Dear colleague,

In the one-centre model, the C 1s Auger width of a tetrahedral molecule is set by the 2s and 2p populations on the core-ionised carbon atom and by the atomic Auger rates. I derive the one-centre model of Auger intensities twice, first orbital by orbital and then from a local correlation function. The numbers belong to two model molecules with assumed parameters, called model CH4 and model CF4 below.

CONVENTIONS AND RESULT

The core-ionised molecule has one hole in the carbon 1s orbital c and a closed valence shell. Valence orbitals are numbered i, j and have the same spatial form for both spins. The initial and final states use one common orthonormal set of orbitals, optimised for the core-ionised molecule. Each valence orbital is expanded in real, orthonormalised atomic functions χ_μ:

φ_i = Σ_μ c_iμ χ_μ.

The Auger electron occupies an orbital k = (ε, ℓ, m), normalised per unit energy. With V = e²/(4πε0 r12), the atomic Auger integral is

M_μν(k) = ∫∫ c*(1) k*(2) V μ(1) ν(2) dr1 dr2.

The first index belongs to the electron that fills the core hole and the second to the electron that leaves. The one-centre model keeps M_μν(k) only when μ and ν both sit on the core-ionised atom. The molecular integrals are then

D_ij = Σ_μν c_iμ c_jν M_μν(k), E_ij = D_ji,

with μ and ν restricted to that atom. I write D and E for D_ij and E_ij. The energy width (full width at half maximum) from Auger decay is Γ = 2π Σ |amplitude|², summed over all final states, and the decay rate is Γ/ħ. For each continuum channel k, the squared amplitudes summed over spin components are

singlet, i ≠ j: (1/2) |D + E|²
triplet, i ≠ j: (3/2) |D − E|²
i = j: |D|²

Each pair i ≠ j is counted once.

At a tetrahedral carbon site with 2s and 2p valence functions, these rates make each band intensity proportional to a product of local populations. Let n_s and n_p be the total 2s and 2p populations on carbon. The width is

Γ = γ_ss (n_s/2)² + γ_sp (n_s/2)(n_p/6) + γ_pp (n_p/6)². (1)

The coefficients γ are the partial widths for filled 2s and 2p shells. At a fixed ratio n_s : n_p, the width is quadratic in the local charge q = n_s + n_p.

FIRST DERIVATION: ORBITAL PAIRS

Step 1. Reduce the problem to two electrons.

Let the core hole be the missing spin-orbital c↑. In the decay, two electrons leave valence orbitals i and j and enter c↑ and kτ, where the spin τ is ↑ or ↓. All other electrons keep their orbitals. The initial and final determinants therefore differ in two spin-orbitals. By the Slater–Condon rules the one-electron operators drop out, and the amplitude is the matrix element of V between two antisymmetric pair functions.

Step 2. Couple the spins.

For i ≠ j, the initial pair has one of two spatial parts:

singlet: [i(1)j(2) + j(1)i(2)]/√2
triplet: [i(1)j(2) − j(1)i(2)]/√2

The final pair has the same forms with c and k in place of i and j. V does not act on spin, so it connects singlet to singlet and triplet to triplet. The four spatial products give

singlet to singlet: D + E
triplet to triplet: D − E

The final pair must contain c↑. If k has spin ↑, the pair is a pure triplet component, with amplitude D − E. If k has spin ↓, the determinant of c↑ and k↓ is an equal mixture of the singlet and the triplet component with zero spin projection, each with a coefficient of magnitude 1/√2. The squared amplitudes are therefore

singlet: (1/2)|D + E|²
triplet: |D − E|² + (1/2)|D − E|² = (3/2)|D − E|².

The closed valence shell has total spin zero. Removing a singlet pair leaves a singlet ion, and removing a triplet pair leaves a triplet ion, so these are the rates into the two kinds of ion.

For i = j the initial spatial part is i(1)i(2), which is a singlet. Its matrix element with [c(1)k(2) + k(1)c(2)]/√2 is √2 D. The factor 1/√2 from the final determinant reduces this to D, and the squared amplitude is |D|². A core hole of spin ↓ gives the same values with all spins reversed.

Step 3. Keep one centre.

Inserting the expansion of φ_i and φ_j into the integral gives a double sum over all atomic functions. Dropping every term with μ or ν on a ligand leaves the expression for D_ij stated above.

Step 4. Use the site symmetry.

At the centre of a tetrahedral molecule, 2s belongs to the representation a1 and the three 2p functions belong to t2. An a1 orbital therefore contains 2s but no 2p of carbon. A t2 orbital, chosen to transform as x, y or z, contains one 2p function. Orbitals of e or t1 symmetry contain neither, so every band with an e or t1 hole has zero intensity in this model.

Each contributing orbital now has one coefficient on carbon, and the double sum collapses to one term:

D_ij = c_iμ c_jν M_μν.

E_ij contains the same product of coefficients, multiplied by M_νμ. All rates for the pair are thus proportional to w_i w_j, where w_i = |c_iμ|² is the carbon weight of orbital i. A doubly filled orbital contributes 2w_i electrons to the local population. This is the product rule.

The rule rests on the symmetry. If an orbital held both 2s and 2p_z, its amplitude into an εs wave would be c_s² M_ss + c_z² M_zz. The square of that sum contains a cross term between the 2s and 2p paths, so it is not a single product of populations times a fixed atomic rate.

Step 5. Evaluate the atomic integrals.

Take the Auger wave as a spherical wave about carbon, and expand 1/r12 in multipoles L. Define the radial integral

R_L(μν;ℓ) = e²/(4πε0) ∫∫ R_1s(r1) R_εℓ(r2) [r<^L / r>^(L+1)] R_μ(r1) R_ν(r2) r1² r2² dr1 dr2.

Here r< and r> are the smaller and larger of r1 and r2.

For two 2s electrons, L = 0 and the wave is εs. The integral is M_ss = R_0(ss;0).

For one 2s and one 2p electron, the wave is εp. If 2s fills the core, L = 0 and the integral is B0 = R_0(sp;1). If 2p fills the core, L = 1 and the integral is B1 = R_1(ps;1)/3.

For two 2p electrons, L = 1 and the wave is εs or εd. The angular part contains the product Y_1m Y_1n, which does not change when m and n are exchanged. Hence M_mn = M_nm, D equals E, and the triplet rate vanishes. Summing the squared angular integrals over m, n and the wave's magnetic index gives 1/3 for εs and 2/3 for εd.

With the rates of Step 2, filled shells have the partial widths

γ_ss = 2π R_0(ss;0)²
γ_sp(singlet) = 3π (B0 + B1)²
γ_sp(triplet) = 9π (B0 − B1)²
γ_pp = 2π [R_1(pp;0)² + 2 R_1(pp;2)²]/3

and γ_sp is the sum of the two sp terms.

Step 6. Add the bands.

Let a and b label a1 orbitals, and let t and u label threefold t2 shells. The weight w_t refers to one component of shell t. Summed over components, the band widths are

a with a: γ_ss w_a²
a with b, a ≠ b: 2 γ_ss w_a w_b, singlet
a with t: γ_sp w_a w_t, singlet and triplet together
t with t: γ_pp w_t²
t with u, t ≠ u: 2 γ_pp w_t w_u, singlet

The factor 2 for distinct orbitals comes from (1/2)|2D|² = 2|D|². Taking the atomic integrals as constant over the valence bands, the first two lines add to γ_ss (Σ_a w_a)². The last two add to γ_pp (Σ_t w_t)², and the middle line adds to γ_sp (Σ_a w_a)(Σ_t w_t). Since

n_s = 2 Σ_a w_a and n_p = 6 Σ_t w_t,

the total is equation (1).

SECOND DERIVATION: A LOCAL CORRELATION FUNCTION

Step 1. Write the decay as a local operator.

Let a_μσ remove an electron of spin σ from the atomic function χ_μ. In second quantisation, the part of the Coulomb interaction that fills c↑ and creates an electron kτ acts on the valence shell as

A_τ = Σ_μν M_μν a_ντ a_μ↑.

The prefactor 1/2 of the interaction has cancelled against two equal terms. The one-centre model restricts μ and ν to carbon, so A_τ removes two electrons from that atom. Molecular orbitals have not entered.

Step 2. Separate the spins.

Split M into its symmetric and antisymmetric parts:

M⁺_μν = (M_μν + M_νμ)/2, M⁻_μν = (M_μν − M_νμ)/2.

In A↑ the two removal operators have equal spin and anticommute, so only M⁻ survives. It removes a triplet pair. In A↓ the part with M⁺ removes a singlet pair, and the part with M⁻ removes a triplet pair with zero spin projection.

Step 3. Sum over all ions by closure.

Let Φ be the valence state before decay. If all ion states F are energetically open and M has one common value for them at each channel k, completeness gives

Σ_F |<F|A_τ|Φ>|² = <Φ|A_τ† A_τ|Φ>.

For a closed-shell determinant, Wick's theorem reduces this to products of the one-particle density matrix

g_μμ' = <a†_μσ a_μ'σ>,

which is the same for both spins. Define

Q(X) = Σ X*_μν X_μ'ν' g_μμ' g_νν',

with all four indices summed over the carbon functions. For A↑, the direct and exchange contractions are equal because M⁻ is antisymmetric, and their sum is 2Q(M⁻). For A↓, the spins differ and the direct contraction alone remains. It gives Q(M⁺) + Q(M⁻), since the mixed terms change sign when both pairs of labels are exchanged. Therefore

singlet total = Q(M⁺), triplet total = 3 Q(M⁻),

Γ = 2π Σ_k [Q(M⁺) + 3 Q(M⁻)]. (2)

Equation (2) is quadratic in the carbon block of the density matrix. Scaling that block by λ scales the width by λ².

Step 4. Resolve the bands in time.

Let the valence electrons evolve under a one-electron Hamiltonian with orbital energies ε_i. The density matrix in Q is replaced by

g_μμ'(t) = Σ_i c*_iμ c_iμ' exp(−iε_i t/ħ),

summed over occupied orbitals. The singlet correlation function becomes

Σ_ij |Σ_μν c_iμ c_jν M⁺_μν|² exp[−i(ε_i + ε_j)t/ħ].

The inner sum equals (D + E)/2. Its Fourier component at ε_i + ε_j is the intensity of the band with holes in i and j. For i ≠ j, the ordered pairs (i, j) and (j, i) both contribute, so the weight is 2|D + E|²/4 = (1/2)|D + E|². For i = j there is one term, and D = E gives |D|². The triplet function carries the factor 3 and the amplitude (D − E)/2, so its weight is 3 · 2|D − E|²/4 = (3/2)|D − E|². These are the rates stated at the start. If two orbital pairs have the same energy sum, their weights add in one line.

Step 5. Use the site symmetry.

The density matrix of a closed tetrahedral shell is invariant under the tetrahedral group. The 2s function and the 2p set belong to different irreducible representations. By Schur's lemma, the carbon block of g is diagonal, with entries

g_s = n_s/2 for 2s and g_p = n_p/6 for each 2p function.

Each term of Q now contains a product of two populations: g_s² for two 2s electrons, g_s g_p for a mixed pair, and g_p² for two 2p electrons. The same symmetry makes g(t) diagonal at every time, so each band carries a product of orbital weights.

The antisymmetric 2p pair has angular momentum 1 and even parity. The final pair, 1s with εℓ, has angular momentum ℓ and parity (−1)^ℓ. Angular momentum requires ℓ = 1 and parity requires even ℓ, so this triplet channel is closed. Setting g_s = g_p = 1 identifies the coefficients:

γ_ss = 2π Σ_k |M⁺_ss|²
γ_sp = 2π Σ_k Σ_m [2|M⁺_sm|² + 6|M⁻_sm|²]
γ_pp = 2π Σ_k Σ_mn |M⁺_mn|²

with m and n running over the three 2p functions. Equation (2) has become equation (1).

MODEL CH4 AND MODEL CF4

Both models use the same assumed filled-shell widths, in meV:

γ_ss = 20
γ_sp(singlet) = 60
γ_sp(triplet) = 20
γ_pp = 220

Model CH4 has one occupied a1 orbital and one occupied t2 shell. Their assumed carbon weights are 0.6 and 0.5, the latter per component.

Model CF4 has two occupied a1 orbitals and three occupied t2 shells, together with e and t1 shells that do not contribute. The labels below count valence orbitals within each symmetry. The assumed carbon weights are

1a1: 0.25
2a1: 0.2
1t2: 0.08 per component
2t2: 0.2 per component
3t2: 0.12 per component

The resulting populations and widths are

Model CH4: n_s = 1.20, n_p = 3, q = 4.20, Γ = 86.2 meV
Model CF4: n_s = 0.900, n_p = 2.40, q = 3.30, Γ = 53.6 meV

The corresponding lifetimes ħ/Γ are 7.64 fs for model CH4 and 12.3 fs for model CF4. The narrower line belongs to model CF4, which has the smaller carbon population.

To separate the charge from its composition, write n_s = xq. Equation (1) becomes

Γ = q² [γ_ss x²/4 + γ_sp x(1 − x)/12 + γ_pp (1 − x)²/36].

The width ratio of model CF4 to model CH4 is 0.622. The squared charge ratio alone gives 0.617. The remaining factor, 1.008, comes from the change in the 2s fraction x from 0.286 to 0.273. For these assumed populations, the quadratic charge rule reproduces the full width ratio to within one per cent.

The full widths of model CH4 and model CF4 are compared in the figure with the quadratic charge rule, drawn as Γ against q for the same filled-shell widths and a 2s fraction fixed at the model CH4 value, x = 0.286. The curve passes through the model CH4 point by construction, and the model CF4 point lies almost on it despite its slightly different 2s fraction.

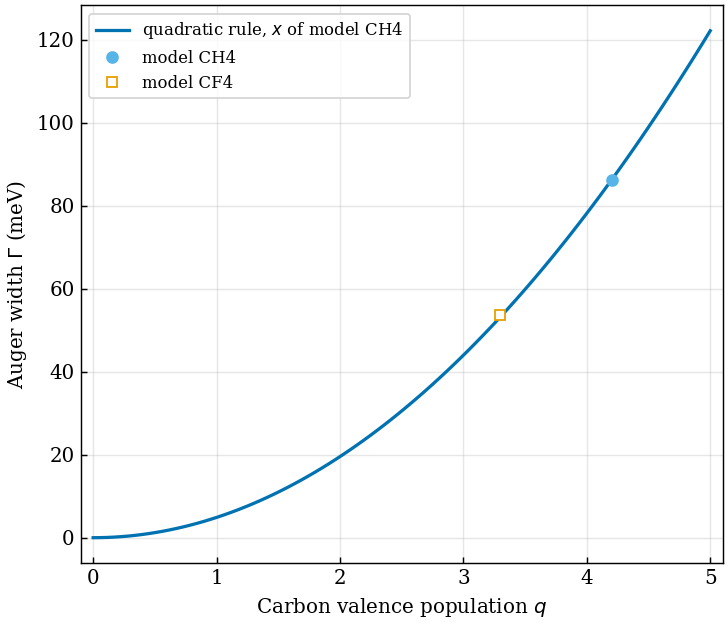

The bands of model CF4 divide the width as follows:

two a1 holes: 4.05 meV
one a1 and one t2 hole, singlet: 10.8 meV
one a1 and one t2 hole, triplet: 3.60 meV
two t2 holes: 35.2 meV

Within the last group, two holes in 2t2 give 8.80 meV, while one hole in 2t2 and one in 3t2 give 10.6 meV. The mixed band is the stronger of the two although 3t2 has the smaller carbon weight, because distinct shells carry the factor 2.

WHAT EACH ROUTE ASSUMES

Both routes assume

– a golden-rule decay from one core-hole state, with Γ containing the Auger part alone;
– a closed-shell valence determinant and one common orthonormal orbital set;
– Auger integrals restricted to carbon 2s and 2p functions;
– a spherical Auger wave about carbon, independent of the ion state;
– tetrahedral symmetry in the core-ionised state, for the product rule and equation (1);
– atomic integrals that are constant over the valence bands, for the sums that lead to equation (1).

The first route also assumes that each final ion is described by one pair of orbital holes with a definite spin. It needs this from the beginning, because it calculates each band before adding them. Its rates for an individual pair do not need constant atomic integrals, since each D_ij can use the integrals at its own Auger energy.

The second route assumes for the total width that the final ion states are complete and all open. It does not assume that they are orbital pairs. If the two holes interact and mix different pairs, closure leaves equation (2) unchanged as long as M keeps its common value. The mixing can move intensity between bands, but it preserves their sum. The second route needs the one-electron Hamiltonian in Step 4, where it resolves that sum into bands.

For your comparison of the two molecules, this separates two uses of the model. The total width tests the carbon populations through equation (1). The individual bands also test the assignment of the final ion states to pairs of orbital holes.